# Spherical-cap barrier for heterogeneous nucleation

A crystal that forms on a flat wall replaces part of the interface between wall and parent phase by an interface between wall and crystal. We derive what this exchange does to the nucleation barrier. With $\theta$ the contact angle measured through the crystal, the critical nucleus turns out to be a spherical cap with the same radius of curvature as the homogeneous nucleus, and its work of formation is

$$W^*_{\rm het}=W^*_{\rm hom}\,\frac{(2+\cos\theta)(1-\cos\theta)^2}{4}.$$

The derivation first finds the shape of lowest free energy at each volume, and then the volume at which that lowest free energy peaks.

## 1. Premises and conventions

The *parent* is the amorphous or undercooled liquid phase from which the crystal forms. The *wall* is the surface of the interface layer on which the parent lies. The subscripts a, c and w denote parent, crystal and wall, and an asterisk marks a property of the critical nucleus.

- **P1. Bulk phases.** Temperature $T$ and pressure are fixed and uniform. Crystal and parent have the same composition and the same volume per atom $v$, and no elastic energy is stored. The driving force is the difference of Gibbs free energy per unit volume, $\Delta g=g_{\rm a}-g_{\rm c}$. It is positive and independent of the size of the crystal.
- **P2. Interfaces.** Interfaces are sharp. Their free energies per unit area are $\gamma>0$ for crystal–parent, $\gamma_{\rm wa}$ for wall–parent and $\gamma_{\rm wc}$ for wall–crystal. They are independent of orientation and curvature, and the line where the three interfaces meet carries no energy.
- **P3. Wall.** The wall is the plane $z=0$. It is rigid, uniform and chemically inert, and the parent fills the half-space $z>0$.
- **P4. Clusters.** A cluster is a bounded body of crystal with a piecewise smooth surface. Its shape, its volume $V$ and its number of atoms $n=V/v$ vary continuously.
- **P5. Partial wetting.** The wetting parameter

$$m=\frac{\gamma_{\rm wa}-\gamma_{\rm wc}}{\gamma}\tag{1}$$

lies in the range $-1<m<1$.

These five premises are the range of validity of the barrier formula. Section 8 treats the values of $m$ that P5 excludes.

A *growth path* is a continuous sequence of clusters that starts at $V=0$ and reaches arbitrarily large volume. Along each path the work of formation has a highest value. The *barrier* $W^*$ is the greatest lower bound of these highest values over all paths, and the *critical nucleus* is the cluster at the top of a path that attains it.

## 2. Work of forming a cluster

Let a cluster have volume $V$, an area $A$ in contact with the parent, and an area $A_{\rm b}$ in contact with the wall. We call $A_{\rm b}$ the footprint. At fixed temperature and pressure, the reversible work $W$ of forming the cluster is the change in Gibbs free energy from the state with no cluster. It has three parts:

1. The volume $V$ changes from parent to crystal, which contributes $-\Delta g\,V$.
2. A crystal–parent interface is created, which contributes $\gamma A$.
3. Over the footprint, wall–parent interface is removed and wall–crystal interface is created, which contributes $(\gamma_{\rm wc}-\gamma_{\rm wa})A_{\rm b}$.

Adding these and using (1) gives

$$W=-\Delta g\,V+\gamma\,(A-mA_{\rm b}).\tag{2}$$

The two wall energies therefore enter through their difference. For $m>0$ each unit of footprint lowers the free energy, and for $m<0$ it raises it.

## 3. The homogeneous reference

For a cluster that does not touch the wall, $A_{\rm b}=0$. The isoperimetric inequality states that a body of volume $V$ has a surface area of at least $(36\pi V^2)^{1/3}$, with equality for a sphere. The lowest work at each volume is thus that of a sphere, and in terms of its radius $r$,

$$W_{\rm hom}=-\Delta g\,V+\gamma\,(36\pi V^2)^{1/3}=-\frac{4\pi}{3}r^3\Delta g+4\pi r^2\gamma.\tag{3}$$

Its derivative is

$$\frac{dW_{\rm hom}}{dr}=4\pi r\,(2\gamma-r\,\Delta g),$$

which is positive for $0<r<2\gamma/\Delta g$ and negative for larger $r$. The maximum lies at the change of sign. Inserting that radius in (3) gives $-32\pi\gamma^3/(3\Delta g^2)+16\pi\gamma^3/\Delta g^2$, so

$$r^*=\frac{2\gamma}{\Delta g},\qquad W^*_{\rm hom}=\frac{16\pi\gamma^3}{3\,\Delta g^2}=\frac{4\pi}{3}\gamma\,r^{*2}.\tag{4}$$

The volume of this critical sphere is $V^*_{\rm hom}=4\pi r^{*3}/3$.

## 4. Geometry of a spherical cap

Take a sphere of radius $r$ whose centre lies on the $z$ axis at $z=-r\cos\psi$, with $0<\psi\le\pi$. The part above the wall is a spherical cap. Let $\chi$ be the polar angle on the sphere, measured from its top. A point of the surface has height $z=r\cos\chi-r\cos\psi$, so the rim of the cap lies at $\chi=\psi$.

At the rim the outward normal of the sphere makes the angle $\psi$ with the $z$ axis. The surface therefore meets the wall at the angle $\psi$, measured through the crystal. A small $\psi$ gives a flat lens, $\psi=\pi/2$ a hemisphere and $\psi=\pi$ a full sphere touching the wall at one point. For now $\psi$ is a free shape parameter, and we write $c=\cos\psi$.

**Height and footprint.** The top of the cap is at the height $h=r(1-c)$. The rim is a circle of radius $a=r\sin\psi$, so

$$A_{\rm b}=\pi r^2(1-c^2).\tag{5}$$

**Curved area.** The band between $\chi$ and $\chi+d\chi$ has circumference $2\pi r\sin\chi$ and width $r\,d\chi$. Summing the bands from the top to the rim gives

$$A=\int_0^{\psi}2\pi r^2\sin\chi\,d\chi=2\pi r^2(1-c).\tag{6}$$

**Volume.** The slice at height $z$ is a disc whose squared radius is $r^2-(z+rc)^2$. With the substitution $\zeta=z+rc$,

$$V=\int_{rc}^{r}\pi\,(r^2-\zeta^2)\,d\zeta=\pi r^3\left[(1-c)-\frac{1-c^3}{3}\right]=\frac{4\pi}{3}r^3f(c),\tag{7}$$

where

$$f(c)=\frac{2-3c+c^3}{4}=\frac{(2+c)(1-c)^2}{4}.\tag{8}$$

The two forms agree because $(2+c)(1-2c+c^2)=2-3c+c^3$. By (7), $f$ is the fraction of the full sphere's volume that lies above the wall. Its derivative is

$$f'(c)=-\tfrac34\,(1-c^2).\tag{9}$$

## 5. A cap has the lowest free energy

Take any cluster with volume $V$ and footprint $A_{\rm b}>0$. By (2), among clusters that share these two values, a smaller $A$ means a lower $W$. Three steps show that a spherical cap has the smallest $A$.

**Step 1: make the cluster a body of revolution.** Replace each slice parallel to the wall by a disc of the same area, centred on the $z$ axis. This operation is Schwarz symmetrisation. It keeps the volume and the footprint area, and by the symmetrisation theorem it does not increase the total surface area $A+A_{\rm b}$. The new body thus has a curved area $A_{\rm sym}\le A$, and its footprint is a disc of radius $a=(A_{\rm b}/\pi)^{1/2}$.

**Step 2: find the cap with the same footprint and volume.** For a cap, $a^2=r^2(1-c^2)=h(2r-h)$, so $r=(a^2+h^2)/(2h)$. Equation (7) can be written as $V=\pi h^2(3r-h)/3$, and eliminating $r$ gives

$$V=\frac{\pi h}{6}\,(3a^2+h^2).$$

At fixed $a$ this rises steadily from zero to infinity with $h$. There is consequently one cap with the required $a$ and $V$. Call its radius of curvature $r$ and its curved area $A_{\rm cap}$.

**Step 3: complete the sphere.** The part of that cap's sphere which lies below the wall has a curved area $A_{\rm low}=4\pi r^2-A_{\rm cap}$. As a geometrical construction, join this lower part to the symmetrised cluster along their common disc. The joined body has the volume of the full sphere and the surface area $A_{\rm sym}+A_{\rm low}$. The isoperimetric inequality then gives

$$A_{\rm sym}+A_{\rm low}\ge4\pi r^2=A_{\rm cap}+A_{\rm low}.$$

Hence $A\ge A_{\rm sym}\ge A_{\rm cap}$. For every cluster on the wall there is a cap of the same volume whose work of formation is no higher. For a cluster with no footprint the same role is played by the full sphere, which is the cap with $c=-1$. The search over all shapes is now reduced to a search over the single number $c$.

## 6. The best angle is Young's angle

Inserting (5) and (6) in the interface term of (2) gives

$$\gamma\,(A-mA_{\rm b})=\pi r^2\gamma\,Q(c),\qquad Q(c)=2(1-c)-m(1-c^2).\tag{10}$$

To compare caps of equal volume we eliminate $r$ with (7), which gives $4\pi r^2=(36\pi V^2)^{1/3}f^{-2/3}$. The work of formation becomes

$$W(V,c)=-\Delta g\,V+\gamma\,(36\pi V^2)^{1/3}\,s(c),\qquad s(c)=\frac{Q(c)}{4f(c)^{2/3}}.\tag{11}$$

All dependence on shape is contained in $s(c)$, which does not involve $V$. The best angle is therefore the same at every volume. Differentiation gives

$$s'(c)=\frac{Q'f-\tfrac23\,Qf'}{4f^{5/3}}.$$

We have $Q'=-2(1-mc)$ and $Q=(1-c)\,[2-m(1+c)]$. With (8) and (9), both terms of the numerator contain the factor $(1-c)^2/2$:

$$Q'f-\tfrac23\,Qf'=\frac{(1-c)^2}{2}\Big\{-(1-mc)(2+c)+(1+c)\,[2-m(1+c)]\Big\}.$$

Inside the braces, the terms without $m$ add to $-(2+c)+2(1+c)=c$. The terms with $m$ add to $m\,[2c+c^2-(1+c)^2]=-m$. Therefore

$$s'(c)=\frac{(1-c)^2\,(c-m)}{8f^{5/3}}.\tag{12}$$

For $-1\le c<1$ the function $f$ is positive, so $s'$ has the sign of $c-m$. Under P5, $s$ falls for $c<m$ and rises for $c>m$, and its lowest value over the whole range lies at $c=m$. We call the corresponding angle the contact angle $\theta$:

$$\cos\theta=m,\qquad\text{that is,}\qquad\gamma_{\rm wa}=\gamma_{\rm wc}+\gamma\cos\theta.\tag{13}$$

This is Young's equation, obtained here as the condition of lowest free energy at fixed volume.

## 7. Critical radius and barrier

At $c=m$ the polynomial in (10) becomes

$$Q(m)=2-2m-m+m^3=2-3m+m^3=4f(m).\tag{14}$$

From here on, $f$ without an argument means $f(m)=f(\cos\theta)$. By (10) and (14), the interface term of a cap at the contact angle is $4\pi r^2\gamma f$. By (7), its volume term is $-(4\pi/3)\,r^3\Delta g\,f$. Both are the terms of a full sphere of the same radius multiplied by the same factor, so

$$W_{\rm het}(r)=f\left(-\frac{4\pi}{3}r^3\Delta g+4\pi r^2\gamma\right)=f\,W_{\rm hom}(r).\tag{15}$$

The factor $f$ is positive and independent of $r$. It scales the height of the maximum and leaves its position in place. With (4) and (8), the result is

$$\boxed{\;r^*_{\rm het}=r^*=\frac{2\gamma}{\Delta g},\qquad W^*_{\rm het}=\frac{16\pi\gamma^3}{3\,\Delta g^2}\;\frac{(2+\cos\theta)(1-\cos\theta)^2}{4}\;}\tag{16}$$

**This maximum is the barrier defined in Section 1.** Every growth path is continuous in volume and so passes through $V^*_{\rm het}=fV^*_{\rm hom}$. By Sections 5 and 6, a cluster of that volume has $W\ge W^*_{\rm het}$ whatever its shape, so no path has a lower top. The path made of caps with angle $\theta$ has its top at $W^*_{\rm het}$, so the bound is attained.

**The critical cap is a saddle point.** Equation (14) gives $s(m)=f^{1/3}$, and (12) gives $s''(m)=(1-m)^2/(8f^{5/3})$. Differentiating (11) twice at $V=V^*_{\rm het}$ and $c=m$ then yields

$$\frac{\partial^2W}{\partial V^2}=-\frac{\Delta g}{3V^*_{\rm het}},\qquad\frac{\partial^2W}{\partial c^2}=\frac{2\pi\gamma\,r^{*2}}{2+m},\qquad\frac{\partial^2W}{\partial V\,\partial c}=0.$$

The free energy of the critical cap thus falls when its volume changes in either direction, and rises when its angle changes at fixed volume.

**Why the radius is unchanged.** Let a cap grow by $dr$ at the angle $\theta$. Its volume increases by $4\pi r^2f\,dr$ and its interface term by $8\pi r\gamma f\,dr$. The factor $f$ cancels in their ratio, which leaves

$$\frac{dW}{dV}=\frac{2\gamma}{r}-\Delta g.$$

The critical condition is a balance between the driving force and the curvature of the crystal–parent interface, and neither wall energy appears in it.

Equation (15) multiplies the work of a sphere by the same factor $f$ at every radius, as the plot of $W/W^*_{\rm hom}$ against $r/r^*$ shows for the sphere and for caps on three different walls, at fixed $\gamma$ and $\Delta g$. Every curve peaks at $r=r^*$, while the height of the peak falls from 1 for the sphere to $f=$ 0.844, 0.500 and 0.156 for $\theta=2\pi/3$, $\pi/2$ and $\pi/3$.

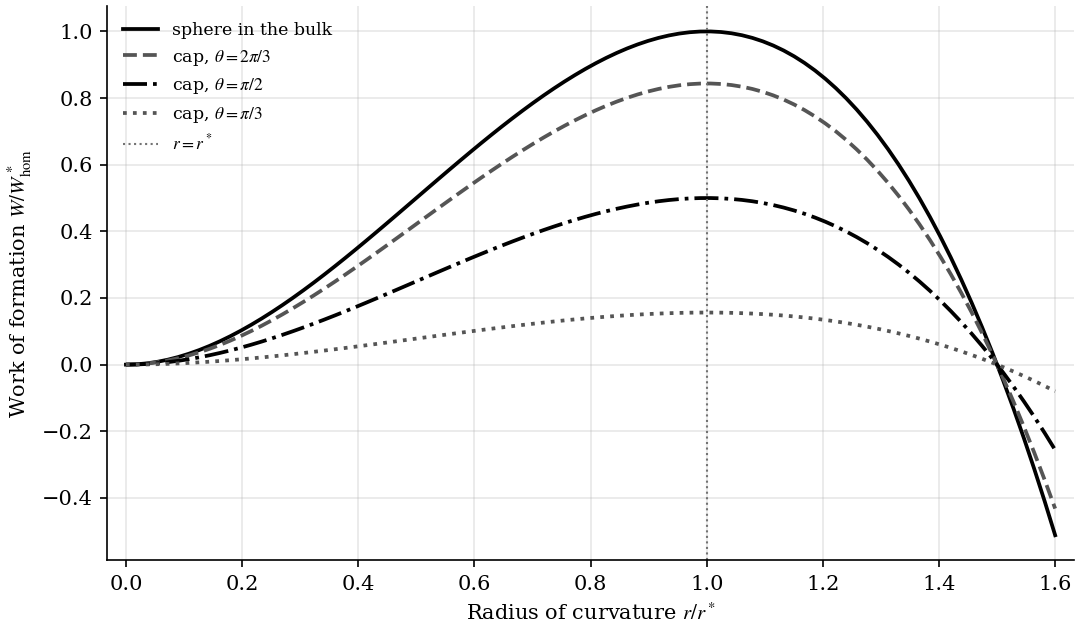

**What does change.** The unchanged quantity is the radius of curvature. The footprint radius, the height and the number of atoms of the critical cap depend on the angle:

$$a^*=r^*\sin\theta,\qquad h^*=r^*(1-\cos\theta),\qquad n^*_{\rm het}=f\,n^*_{\rm hom},\tag{17}$$

where $n^*_{\rm hom}=V^*_{\rm hom}/v$. Substituting $\gamma=r^*\Delta g/2$ in the last form of (4) gives $W^*_{\rm hom}=\Delta g\,V^*_{\rm hom}/2$. Barrier and volume are both multiplied by $f$ on the wall, so for either nucleus

$$W^*=\tfrac12\,\Delta g\,V^*.\tag{18}$$

The wall lowers the barrier in the same proportion as it lowers the number of atoms in the critical nucleus.

## 8. Consequences of the barrier formula

**Dependence on angle.** From (9) and the chain rule,

$$\frac{df}{d\theta}=\tfrac34\sin^3\theta,$$

which is positive for $0<\theta<\pi$. The factor rises from 0 at $\theta=0$, through $1/2$ at $\theta=\pi/2$, to 1 at $\theta=\pi$. Every wall that satisfies P5 therefore lowers the barrier. This includes walls with $m<0$: their footprint costs free energy, but less per unit area than the $\gamma$ of a crystal–parent interface. For small angles $1-\cos\theta\to\theta^2/2$ and $2+\cos\theta\to3$, so the leading term of $f$ is $3\theta^4/16$, with $\theta$ in radians.

**Dependence on the wall energy.** At fixed $\gamma$, $\gamma_{\rm wa}$ and $\Delta g$, equation (1) gives $\partial m/\partial\gamma_{\rm wc}=-1/\gamma$. Combining this with (4) and (9),

$$\frac{\partial W^*_{\rm het}}{\partial\gamma_{\rm wc}}=\frac{3(1-m^2)}{4\gamma}\,W^*_{\rm hom}=\pi r^{*2}\sin^2\theta=A^*_{\rm b}.\tag{19}$$

To first order, a change of the wall–crystal energy shifts the barrier by that change times the footprint of the critical cap.

**Dependence on temperature.** Add the premise that the enthalpy $\Delta h$ and the entropy $\Delta s$ of melting, both per unit volume, are independent of temperature, and that the parent is the undercooled liquid. Then $\Delta g=\Delta h-T\Delta s$. It vanishes at the melting temperature $T_{\rm m}$, which fixes $\Delta s=\Delta h/T_{\rm m}$ and gives

$$\Delta g=\Delta h\,\frac{T_{\rm m}-T}{T_{\rm m}}.\tag{20}$$

If the interface energies are also independent of temperature, then $W^*_{\rm het}\propto f/(T_{\rm m}-T)^2$. A given barrier height is then reached on the wall at $\sqrt f$ times the undercooling needed in the bulk.

**Walls outside P5.** Equations (11) and (12) were derived without P5, so they decide the remaining cases.

- For $m\le-1$, $s'$ is positive throughout $-1<c<1$. The best shape is the full sphere, with $s=1$, and the barrier is $W^*_{\rm hom}$.
- For $m=1$, compare (11) with (3): a path at fixed $c$ is the homogeneous problem with $\gamma$ replaced by $\gamma s$, so its top is $s^3W^*_{\rm hom}$. Here $s^3=(1-c)^2/[4(2+c)^2]$, which tends to zero as $c\to1$. The barrier is zero.
- For $m>1$, the factor $2-m(1+c)$ in $Q$ is negative when $c$ is close enough to 1. Along such a path $W$ falls from the start, and there is no barrier.

## 9. Nucleation on the wall and in the bulk

To turn the two barriers into rates we need three kinetic premises.

- **K1. Sites.** The equilibrium number of clusters per unit interval of $n$ is $C_{\rm eq}(n)=C_0\exp[-W(n)/k_{\rm B}T]$, where $k_{\rm B}$ is Boltzmann's constant and $W(n)$ is the work for the best shape. In the bulk $C_0=1/v$ per unit volume. On the wall $C_0=\ell/v$ per unit area, which counts one layer of atoms of thickness $\ell=v^{1/3}$.
- **K2. Attachment.** Atoms join a cluster through its crystal–parent interface at the rate $\kappa A$. The coefficient $\kappa$ is the same for spheres and caps.
- **K3. Steady flow.** The actual population $C(n)$ obeys the continuum Becker–Döring equation, with a flux $J=-\kappa A\,C_{\rm eq}\,d(C/C_{\rm eq})/dn$ that is independent of $n$. The ratio $C/C_{\rm eq}$ is 1 at $n=0$ and tends to 0 at large $n$.

Dividing the flux equation by $\kappa AC_{\rm eq}$ and integrating between the two boundary values gives

$$\frac1J=\int_0^\infty\frac{dn}{\kappa A\,C_{\rm eq}}.$$

Set $x=r/r^*$. For spheres and caps alike, $n=n^*x^3$ and $A=A^*x^2$, and (3), (4) and (15) give $W=W^*(3x^2-2x^3)$. The factor $x^2$ in $dn=3n^*x^2dx$ cancels the one in $A$. With the reduced barrier $B=W^*/k_{\rm B}T$,

$$J=\frac{\kappa A^*C_0}{3n^*\,I(B)},\qquad I(B)=\int_0^\infty e^{B(3x^2-2x^3)}\,dx.\tag{21}$$

The rate $J_{\rm het}$ is per unit area and $J_{\rm hom}$ is per unit volume. We therefore compare the wall with a thickness $d$ of bulk parent through the pure number $\mathcal R=J_{\rm het}/(J_{\rm hom}d)$. Going from bulk to wall multiplies the number of sites by $\ell/d$, the area $A^*$ by $(1-m)/2$ according to (6), and both $n^*$ and $B$ by $f$. The coefficient $\kappa$ cancels:

$$\mathcal R=\frac{\ell}{d}\,\frac{1-m}{2f}\,\frac{I(B_{\rm hom})}{I(fB_{\rm hom})}.\tag{22}$$

The exponent in (21) can be rewritten with $3x^2-2x^3=1-3(x-1)^2-2(x-1)^3$. For $B\gg1$, Laplace's method keeps the quadratic term and gives the leading behaviour $I(B)\simeq e^B\sqrt{\pi/(3B)}$. The ratio of integrals in (22) becomes $\sqrt f\,e^{(1-f)B_{\rm hom}}$. By (8), $(1-m)/(2\sqrt f)=1/\sqrt{2+m}$, so for $fB_{\rm hom}\gg1$,

$$\mathcal R\simeq\frac{\ell}{d\,\sqrt{2+\cos\theta}}\,\exp\!\big[(1-f)\,B_{\rm hom}\big].\tag{23}$$

In this limit the wall produces more nuclei than the thickness $d$ of bulk when the barrier reduction $(1-f)W^*_{\rm hom}$ exceeds $k_{\rm B}T\ln\big(d\sqrt{2+\cos\theta}/\ell\big)$.

## 10. Numerical illustration: a model of Ag-In-Sb-Te on GeN

We represent an Ag-In-Sb-Te film on a GeN interface layer by a model that obeys P1–P5, K1–K3 and equation (20). The undercooled film is the parent and the interface layer is the wall. All material parameters in the table are assumed round values, so the results belong to the model and are not data for either material.

| Assumed parameter | Value |
|---|---|
| Melting temperature $T_{\rm m}$ | 800 K |
| Enthalpy of melting $\Delta h$ | 800 J/cm³ |
| Volume per atom $v$ | 0.03 nm³ |
| Crystal–parent energy $\gamma$ | 0.10 J/m² |
| Wall–parent energy $\gamma_{\rm wa}$ | 0.15 J/m² |
| Wall–crystal energy $\gamma_{\rm wc}$ | 0.11 J/m² |

The temperature is 650 K, and the wall is compared with a film thickness $d$ of 30 nm.

**Driving force and radius.** Equation (20) gives a driving force of 150 J/cm³. By (4) and (16), the critical radius of curvature is 1.33 nm, both in the bulk and on the wall.

**Angle and shape factor.** Equation (1) gives $m=$ 0.400, which satisfies P5. The contact angle (13) is 66.4°, and the factor (8) is $f=$ 0.216. Equations (4), (16) and (17) then give the two critical nuclei:

| Quantity | Sphere in the bulk | Cap on the wall |
|---|---|---|
| Radius of curvature (nm) | 1.33 | 1.33 |
| Height (nm) | 2.67 | 0.800 |
| Footprint radius (nm) | none | 1.22 |
| Volume (nm³) | 9.93 | 2.14 |
| Number of atoms | 331 | 71.5 |
| Barrier (eV) | 4.65 | 1.00 |
| Barrier divided by $k_{\rm B}T$ | 83.0 | 17.9 |

**The barrier term by term.** The critical cap has a curved area of 6.70 nm² and a footprint of 4.69 nm². In (2), the curved surface costs 4.18 eV, the footprint returns 1.17 eV, and the transformed volume returns 2.01 eV. The balance is 1.00 eV. It equals the barrier from (16) and is half the magnitude of the volume term, as (18) requires. By (19), raising $\gamma_{\rm wc}$ by 0.001 J/m² raises this barrier by 29.3 meV to first order.

**Wall against bulk.** The atomic layer has a thickness $\ell$ of 0.311 nm, so the prefactor in (23) is 0.00669. The exponent is 65.1, and the ratio of rates is $\mathcal R\simeq$ 1.2 × 10²⁶. Evaluating the integrals in (22) numerically changes this value by 0.65 percent. In this model the wall supplies almost all of the nuclei.

**The angle of equal rates.** Keep $B_{\rm hom}$, $\ell$ and $d$ fixed and let the wall energies vary. Solving (23) for $\mathcal R=1$ gives a contact angle of 135°, where $f=$ 0.943. At that angle, a barrier reduction of 5.7 percent makes the wall of the model produce nuclei at the same rate as the whole 30 nm of film.